# The normalisation factor $g=2/N$ of the averaged coupled-pair functional

The energy of a set of molecules that do not interact is the sum of their separate energies. An approximate method is called *additive* for such a set if its result for the whole equals the sum of its results for the parts.

Configuration interaction (CI) minimises the energy over linear combinations of a chosen list of electron configurations. The averaged coupled-pair functional (ACPF) inserts a factor $g$ into the denominator of the CI energy. We derive $g$ from two requirements: the functional must be additive for identical electron pairs, and it must give the exact energy of a single pair. We then carry the result over to the multireference form, MR-ACPF, and evaluate it for a model of separated H₂ molecules.

## 1. Premises and conventions

**P1. Hamiltonian.** The nuclei are fixed. The spin-free electronic Hamiltonian $H$ is represented in a finite, real, orthonormal basis, so it is a real symmetric matrix. The *exact* energy is the lowest eigenvalue in the whole of this finite space, also called the full-CI energy.

**P2. Identical separated pairs.** There are $M$ identical molecules with two electrons each, so the number of correlated electrons is $N=2M$. The molecules do not interact:

$$H=\sum_{m=1}^{M}h_m ,$$

where $h_m$ is a copy of one molecular Hamiltonian $h$ acting on molecule $m$. Each molecule stays in two-electron singlet states of one spatial symmetry, and orbitals on different molecules are orthogonal. A pair state is created by products of two fermion operators, and such products commute between molecules. Antisymmetrised products of pair states can therefore be handled as ordinary products.

**P3. Reference function.** Each molecule has the same normalised reference function $\phi_0$. It is either a single configuration or a fixed combination of several, which is the multireference case. The reference function of the whole system and its energy are

$$\Psi_0=\phi_0(1)\,\phi_0(2)\cdots\phi_0(M),\qquad E_0=\langle\Psi_0|H|\Psi_0\rangle=Me_0 ,$$

with $e_0=\langle\phi_0|h|\phi_0\rangle$. The arguments label molecules.

**P4. Correlation space.** Let $\phi_0,\phi_1,\dots,\phi_n$ be an orthonormal basis of all the states that P1 and P2 allow one molecule. Let $\Phi_{mk}$ be $\Psi_0$ with the factor of molecule $m$ replaced by $\phi_k$, where $k\ge1$. The trial function is

$$\Psi=\Psi_0+\Psi_c,\qquad \Psi_c=\sum_{m=1}^{M}\sum_{k=1}^{n}c_{mk}\,\Phi_{mk},$$

with real amplitudes $c_{mk}$. Each $\Phi_{mk}$ changes one molecule and so moves at most two electrons. The $\Phi_{mk}$ are orthonormal and orthogonal to $\Psi_0$. The coefficient of $\Psi_0$ is fixed at 1, a convention called intermediate normalisation.

**P5. Stable reference.** For one molecule define a coupling vector $\mathbf b$ and an excitation matrix $\mathbf A$ by

$$b_k=\langle\phi_k|h|\phi_0\rangle,\qquad A_{kl}=\langle\phi_k|h-e_0|\phi_l\rangle,\qquad k,l\ge1 .$$

We assume that $\mathbf b\ne\mathbf 0$, so the reference is not already an eigenfunction. We also assume that $\mathbf A$ is positive definite, so every state orthogonal to $\phi_0$ has a mean energy above $e_0$.

A scalar subtracted from a matrix stands for that scalar times the unit matrix. "Correlation energy" means the energy measured from the reference energy.

## 2. The functional and its stationarity conditions

For a number $g\ge0$, define

$$F_g=\frac{\langle\Psi_0+\Psi_c|H-E_0|\Psi_0+\Psi_c\rangle}{1+g\,\langle\Psi_c|\Psi_c\rangle}. \tag{1}$$

Its minimum over the amplitudes is the correlation energy $E_c$, and the total energy is $E_0+E_c$. For $g=1$ the denominator is $\langle\Psi|\Psi\rangle$, so minimising (1) is CI in the space of P4.

Write $\mu$ for the index pair $(m,k)$, collect the amplitudes in a vector $\mathbf c$, and set

$$V_\mu=\langle\Phi_\mu|H|\Psi_0\rangle,\qquad W_{\mu\nu}=\langle\Phi_\mu|H-E_0|\Phi_\nu\rangle .$$

In the numerator of (1), the term $\langle\Psi_0|H-E_0|\Psi_0\rangle$ vanishes by the definition of $E_0$. The two cross terms are equal because $H$ is real and symmetric. Hence

$$F_g\,(1+g\,\mathbf c\cdot\mathbf c)=2\,\mathbf V\cdot\mathbf c+\mathbf c\cdot\mathbf W\mathbf c . \tag{2}$$

Differentiate both sides with respect to $\mathbf c$:

$$(1+g\,\mathbf c\cdot\mathbf c)\,\nabla F_g+2gF_g\,\mathbf c=2\,\mathbf V+2\,\mathbf W\mathbf c .$$

At the minimum, $\nabla F_g=\mathbf 0$ and $F_g=E_c$, which leaves

$$\mathbf V+(\mathbf W-gE_c)\,\mathbf c=\mathbf 0 . \tag{3}$$

The scalar product of (3) with $\mathbf c$ gives $\mathbf V\cdot\mathbf c+\mathbf c\cdot\mathbf W\mathbf c=gE_c\,\mathbf c\cdot\mathbf c$. Inserting this in (2) gives

$$E_c+gE_c\,\mathbf c\cdot\mathbf c=\mathbf V\cdot\mathbf c+gE_c\,\mathbf c\cdot\mathbf c ,$$

and the terms containing $g$ cancel:

$$E_c=\mathbf V\cdot\mathbf c . \tag{4}$$

In terms of wavefunctions, (4) and (3) read

$$\langle\Psi_0|H-E_0-E_c|\Psi\rangle=0,\qquad \langle\Phi_\mu|H-E_0-gE_c|\Psi\rangle=0 . \tag{5}$$

For $g=1$ these are the CI eigenvalue equations. For any other $g$, the equation of the reference keeps its form, while in the equations of the correlation space **the shift $E_c$ is replaced by $gE_c$**. This step used the orthonormality of the functions and the symmetry of $H$, and did not use the separation into molecules.

## 3. Matrix elements for separated molecules

Consider first $V_{mk}$. A term $h_j$ with $j\ne m$ leaves molecule $m$ untouched, so its matrix element contains the overlap $\langle\phi_k|\phi_0\rangle=0$. The term $h_m$ remains and gives

$$V_{mk}=b_k .$$

Next take two functions that change the same molecule $m$. The term $h_m$ contributes $\langle\phi_k|h|\phi_l\rangle$, and each of the other $M-1$ terms contributes $e_0\delta_{kl}$. Subtracting $E_0=Me_0$ gives

$$W_{mk,ml}=\langle\phi_k|h|\phi_l\rangle+(M-1)e_0\delta_{kl}-Me_0\delta_{kl}=A_{kl}.$$

Finally take two functions that change different molecules. They differ in two factors, whereas each $h_j$ acts on one. At least one vanishing overlap is left in every term, so the element is zero. Together,

$$V_{mk}=b_k,\qquad W_{mk,m'l}=\delta_{mm'}A_{kl}. \tag{6}$$

Thus $\mathbf V$ consists of $M$ copies of $\mathbf b$, and $\mathbf W$ is block diagonal with $M$ copies of $\mathbf A$. By P5, $\mathbf V$ is nonzero and $\mathbf W$ is positive definite.

## 4. The minimum exists, is negative and is unique

For $g>0$, write (2) as a ratio of quadratic forms:

$$F_g=\frac{\mathbf v\cdot\mathbf K\mathbf v}{\mathbf v\cdot\mathbf S\mathbf v},\qquad
\mathbf v=\begin{pmatrix}1\\ \mathbf c\end{pmatrix},\quad
\mathbf K=\begin{pmatrix}0&\mathbf V^{T}\\ \mathbf V&\mathbf W\end{pmatrix},\quad
\mathbf S=\begin{pmatrix}1&\mathbf 0^{T}\\ \mathbf 0&g\mathbf 1\end{pmatrix}. \tag{7}$$

The matrix $\mathbf K$ is symmetric and $\mathbf S$ is positive definite. By the Rayleigh–Ritz theorem, the minimum of this ratio over all nonzero vectors is the lowest eigenvalue of $\mathbf K\mathbf v=E\,\mathbf S\mathbf v$. Three observations connect that eigenvalue with $E_c$.

1. The eigenvalue is negative. The choice $\mathbf c=-t\mathbf V$ gives the numerator $-2t\,\mathbf V\cdot\mathbf V+t^2\,\mathbf V\cdot\mathbf W\mathbf V$, which is negative for small positive $t$.
2. Its eigenvector has a nonzero first component. A vector with first component zero gives a positive ratio, because $\mathbf W$ is positive definite. The eigenvector can therefore be scaled to the form required by P4.
3. The eigenvalue is not degenerate. Two independent eigenvectors could be combined into one with first component zero, which the second observation excludes.

For $g=0$, completing the square gives

$$F_0=(\mathbf c+\mathbf W^{-1}\mathbf V)\cdot\mathbf W(\mathbf c+\mathbf W^{-1}\mathbf V)-\mathbf V\cdot\mathbf W^{-1}\mathbf V ,$$

whose unique minimum is $-\mathbf V\cdot\mathbf W^{-1}\mathbf V<0$. For every $g\ge0$, then, there is one minimising amplitude vector, and $E_c<0$.

## 5. Reduction to one scalar equation

Let $\mathbf c_m$ hold the $n$ amplitudes of molecule $m$. With (6), equation (3) separates into $M$ identical equations:

$$(\mathbf A-gE_c)\,\mathbf c_m=-\mathbf b . \tag{8}$$

Since $gE_c\le0$, the matrix $\mathbf A-gE_c$ is positive definite and can be inverted. All molecules therefore have the same amplitudes. Equation (4) becomes

$$E_c=-M\,\mathbf b\cdot(\mathbf A-gE_c)^{-1}\mathbf b . \tag{9}$$

Let $a_j>0$ be the eigenvalues of $\mathbf A$, and let $\beta_j$ be the components of $\mathbf b$ along its orthonormal eigenvectors. For $x\le0$ define

$$f(x)=\mathbf b\cdot(\mathbf A-x)^{-1}\mathbf b=\sum_j\frac{\beta_j^2}{a_j-x},\qquad f'(x)=\sum_j\frac{\beta_j^2}{(a_j-x)^2}.$$

Both $f$ and $f'$ are positive, because at least one $\beta_j$ is nonzero. Now introduce the correlation energy per molecule, $\eta=E_c/M$, and the product $\gamma=gM$. Then $gE_c=\gamma\eta$, and (9) reads

$$\eta=-f(\gamma\eta). \tag{10}$$

The function $\eta+f(\gamma\eta)$ increases with $\eta$. It is positive at $\eta=0$ and tends to $-\infty$ as $\eta\to-\infty$. Equation (10) thus has a single negative root, which we call $\eta(\gamma)$. **The number of molecules and the factor $g$ enter the energy per molecule through their product $\gamma=gM$ alone.**

To find how the root moves, differentiate (10) with respect to $\gamma$:

$$\frac{d\eta}{d\gamma}=-f'(\gamma\eta)\left(\eta+\gamma\frac{d\eta}{d\gamma}\right).$$

Solving for the derivative gives

$$\frac{d\eta}{d\gamma}=\frac{-\eta\,f'(\gamma\eta)}{1+\gamma f'(\gamma\eta)}>0 , \tag{11}$$

where the sign follows from $\eta<0$. Different values of $\gamma$ therefore give different energies per molecule.

## 6. Fixing the factor

**The exact energy.** For one molecule, the space of P4 is the whole space. With $M=1$ and $g=1$, the minimum of (1) is therefore the exact correlation energy $\varepsilon$ of the molecule. By (10) and (8), this energy and its amplitude vector $\mathbf d$ satisfy

$$\varepsilon=-f(\varepsilon)=\eta(1),\qquad \mathbf d=-(\mathbf A-\varepsilon)^{-1}\mathbf b . \tag{12}$$

For $M$ molecules, products of eigenfunctions of $h$ form a complete set of eigenfunctions of $H$, and their eigenvalues add. The lowest is $M(e_0+\varepsilon)$, so the exact correlation energy is $M\varepsilon$.

**First requirement: additivity.** Allow $g$ to depend on $M$. The functional is additive if $\eta$ has the same value for every $M$. By (11), this holds if and only if $gM$ is independent of $M$.

**Second requirement: the exact energy for one pair.** For $M=1$ we need $\eta(\gamma)=\varepsilon=\eta(1)$. By (11), this holds if and only if $\gamma=1$.

The two requirements together give $gM=1$. Since $M=N/2$,

$$\boxed{\,g=\frac{1}{M}=\frac{2}{N}\,}\qquad\text{and then}\qquad E_c=M\varepsilon . \tag{13}$$

For $N=2$ the factor is 1, and the functional is full CI. For larger $N$ the shift in (5) is $gE_c=E_c/M$, the correlation energy averaged over the pairs. Each block of (8) is then the equation of an isolated molecule, and $\mathbf c_m=\mathbf d$.

The cancellation can be read directly from the functional. Giving every molecule the amplitudes $\mathbf d$ in (2) yields

$$F_g=M\,\frac{2\,\mathbf b\cdot\mathbf d+\mathbf d\cdot\mathbf A\mathbf d}{1+gM\,\mathbf d\cdot\mathbf d}. \tag{14}$$

The numerator is proportional to $M$, as an additive energy must be. The norm $\langle\Psi_c|\Psi_c\rangle=M\,\mathbf d\cdot\mathbf d$ is also proportional to $M$. The factor $2/N$ removes this second $M$ and restores the denominator of a single molecule.

## 7. What other values of the factor give

By (11), $E_c$ lies above the exact value when $g>2/N$ and below it when $g<2/N$.

For $g=0$, equation (10) gives $\eta=-f(0)$ for every $M$. This choice is additive, but its energy lies below the exact energy, even for one molecule.

For $g=1$, which is CI, equation (9) reads $|E_c|=Mf(-|E_c|)$. If $|E_c|$ stayed bounded as $M$ grew, the right side would grow without bound, which is a contradiction. Hence $|E_c|\to\infty$. Multiplying the equation by $|E_c|/M$ gives

$$\frac{E_c^2}{M}=\sum_j\beta_j^2\,\frac{|E_c|}{a_j+|E_c|}\;\longrightarrow\;\mathbf b\cdot\mathbf b\qquad(M\to\infty). \tag{15}$$

The CI correlation energy therefore grows as $-\sqrt M\,|\mathbf b|$ for large $M$, and its value per molecule tends to zero.

## 8. Internal and external functions: MR-ACPF

When $\phi_0$ combines several reference configurations, choose each remaining $\phi_k$ to be one of two kinds. An *internal* function lies in the span of the reference configurations, so adding it changes their relative weights. An *external* function is orthogonal to that span. The correction splits accordingly into $\Psi_c=\Psi_a+\Psi_e$, with $a$ for internal and $e$ for external. Give each part its own factor:

$$F=\frac{\langle\Psi|H-E_0|\Psi\rangle}{1+g_a\langle\Psi_a|\Psi_a\rangle+g_e\langle\Psi_e|\Psi_e\rangle}. \tag{16}$$

We define MR-ACPF by $g_a=1$ and $g_e=2/N$. Equation (1) is the case $g_a=g_e=g$.

Let $\mathbf G$ be the diagonal $n\times n$ matrix with entry $g_a$ for each internal function and $g_e$ for each external one. The steps of Sections 2 and 4 go through with $g$ replaced by $\mathbf G$ in each molecular block. Equations (8) and (9) become

$$(\mathbf A-E_c\mathbf G)\,\mathbf c_m=-\mathbf b,\qquad \eta=-\mathbf b\cdot(\mathbf A-M\eta\,\mathbf G)^{-1}\mathbf b . \tag{17}$$

The MR-ACPF equations are thus the CI equations with the shift $E_c$ kept in the internal space and replaced by $(2/N)E_c$ in the external space. For $N=2$ both factors equal 1, so the energy is exact.

For $M\ge2$, let $\mathbf c^*$ minimise the MR-ACPF functional $F_{\rm MR}$. Its numerator is negative there. Its denominator exceeds that of $F_{2/N}$ by $(1-1/M)\langle\Psi_a|\Psi_a\rangle$, which is not negative. Consequently

$$F_{\rm MR}(\mathbf c^*)\;\ge\;F_{2/N}(\mathbf c^*)\;\ge\;M\varepsilon . \tag{18}$$

The first relation is an equality if and only if $\mathbf c^*$ has no internal part. By the uniqueness shown in Section 4, the second is an equality if and only if every molecule has the amplitudes $\mathbf d$. Conversely, if $\mathbf d$ has no internal part, those amplitudes give $F_{\rm MR}=M\varepsilon$, which by (18) is the minimum.

MR-ACPF is therefore additive if and only if $\mathbf d$ has no internal part. When $\mathbf d$ has one, additivity is obtained by applying $2/N$ to both parts. Provided $\mathbf b$ has a nonzero external part, it is also obtained by omitting the internal functions. The external block of $\mathbf A$ is positive definite, so P5 then holds in the reduced space, and Sections 4 to 6 hold with $\varepsilon$ replaced by the CI value of one molecule in that space.

## 9. Range of validity

Result (13) holds under P1 to P5, with one factor for the whole of $\Psi_c$. The absence of interaction made $\mathbf W$ block diagonal. The identity of the molecules allowed the single shift $gE_c$ to equal the correlation energy of every pair.

Premise P4 can be relaxed in one way. Let $\Phi_{mk,m'l}$ change two different molecules, to $\phi_k$ and $\phi_l$. The overlap argument of Section 3 gives

$$\langle\Phi_{mk,m'l}|H|\Psi_0\rangle=0,\qquad \langle\Phi_{mk,m'l}|H|\Phi_{mj}\rangle=\delta_{kj}\,b_l ,$$

together with the corresponding element for $m'$, and zero for a function that changes a third molecule. If $b_k=b_l=0$, the new function is uncoupled from the space of P4, and the solution remains stationary with zero amplitude on it. For a Hartree–Fock reference, Brillouin's theorem gives $b_k=0$ for single excitations, so this covers products of two single excitations.

The product of an internal function on one molecule and an external function with $b_l\ne0$ on another does couple. A correlation space containing such products lies outside the premises.

## 10. Numerical illustration: separated H₂ molecules

Take $M$ separated molecules of the process gas H₂, each described by a model with a bonding orbital $\sigma_g$, an antibonding orbital $\sigma_u$ and a pair of $\pi_u$ orbitals. These give three configurations of symmetry $^1\Sigma_g^+$: $\sigma_g^2$, $\sigma_u^2$ and $(\pi_x^2+\pi_y^2)/\sqrt2$. In this order, and with the energy of the first as zero, write

$$h=\begin{pmatrix}0&t&u_1\\ t&\Delta_1&u_2\\ u_1&u_2&\Delta_2\end{pmatrix}.$$

All five entries are assumed model parameters: $\Delta_1$ = 40 eV, $\Delta_2$ = 55 eV, $t$ = 5 eV, $u_1$ = 4 eV and $u_2$ = 2 eV. The results below belong to this model.

**Reference.** The first two configurations are the reference configurations. Their $2\times2$ block is diagonalised by

$$\phi_0=\cos\theta\,\sigma_g^2-\sin\theta\,\sigma_u^2,\qquad \phi_a=\sin\theta\,\sigma_g^2+\cos\theta\,\sigma_u^2,\qquad \tan2\theta=\frac{2t}{\Delta_1},$$

with $0<\theta<\pi/4$. With $r=\sqrt{\Delta_1^2/4+t^2}$, the lower eigenvalue is $e_0=\Delta_1/2-r$ = −0.616 eV. The function $\phi_a$ is internal, and the third configuration is the external function $\phi_e$.

**Couplings.** In the basis $(\phi_a,\phi_e)$,

$$\mathbf b=\begin{pmatrix}0\\ b_e\end{pmatrix},\qquad \mathbf A=\begin{pmatrix}A_a&w\\ w&A_e\end{pmatrix},$$

where

- $b_e=u_1\cos\theta-u_2\sin\theta$ = 3.726 eV,
- $w=u_1\sin\theta+u_2\cos\theta$ = 2.474 eV,
- $A_a=2r$ = 41.23 eV,
- $A_e=\Delta_2-e_0$ = 55.62 eV.

These values satisfy $b_e\ne0$, $A_a>0$ and $A_aA_e>w^2$, so P5 holds.

**Working equation.** The internal row of (17) gives $c_a=-wc_e/(A_a-Mg_a\eta)$. Substituting this in the external row and using $\eta=b_ec_e$ gives

$$\eta=-\frac{b_e^2}{A_e-Mg_e\eta-\dfrac{w^2}{A_a-Mg_a\eta}} . \tag{19}$$

For one molecule with $g_a=g_e=1$, the negative root is $\varepsilon$ = -249.126 meV, and $e_0+\varepsilon$ is the lowest eigenvalue of $h$. The amplitudes are $d_e$ = −0.0669 and $d_a$ = 0.00399.

**Results.** The table lists the negative root of (19), the correlation energy per molecule, in meV.

| $M$ | CI: $g_a=g_e=1$ | $g_a=g_e=0$ | $g_a=g_e=2/N$ | MR-ACPF: $g_a=1$, $g_e=2/N$ |
|---|---|---|---|---|
| 1 | -249.126 | -250.249 | -249.126 | -249.126 |
| 2 | -248.023 | -250.249 | -249.126 | -249.122 |
| 10 | -239.842 | -250.249 | -249.126 | -249.092 |
| 100 | -187.029 | -250.249 | -249.126 | -248.881 |
| 1000 | -93.263 | -250.249 | -249.126 | -248.564 |

CI recovers a falling share of the correlation energy, down to 37.4% at $M$ = 1000. The choice $g=0$ is additive but lies 1.12 meV per molecule below the exact value. Because $d_a\ne0$, MR-ACPF lies above the exact value for $M\ge2$, as (18) requires; at $M$ = 1000 the difference is 0.561 meV per molecule. With $2/N$ on the whole correction, the energy per molecule equals $\varepsilon$ in every row.

The number of molecules $M$ is varied in the figure at fixed $h$, and the error per molecule $|\eta-\varepsilon|$ from (19) is plotted on logarithmic axes; the choice $g_a=g_e=2/N$ has zero error and so does not appear. The CI error first grows in proportion to $M-1$ and then approaches the whole correlation energy, $|\varepsilon|$ = 249 meV, while the error for $g=0$ stays at 1.12 meV. The MR-ACPF error also grows at first, but levels off at 0.65 meV, because the growing internal shift $M\eta$ suppresses only the term in $w^2$ in (19).

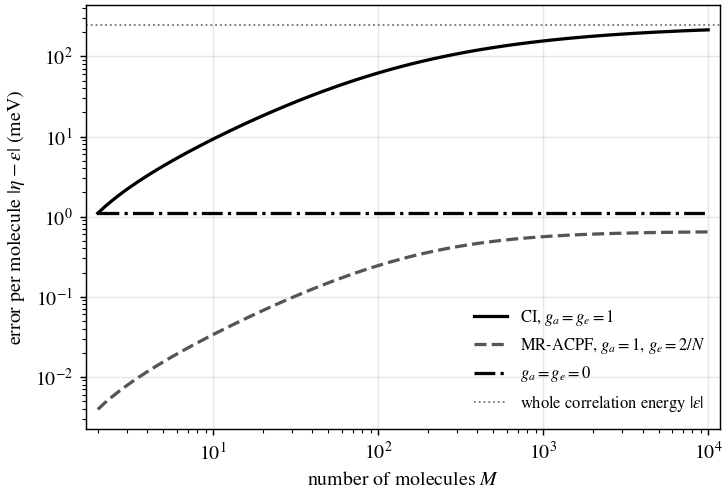

For three molecules the result can be checked without (19). Diagonalising $H$ in the full space of $3^3$ product functions gives a correlation energy of -747.377 meV. The eigenvalue problem (7), with seven functions and $g=2/6$, gives the same value, -747.377 meV.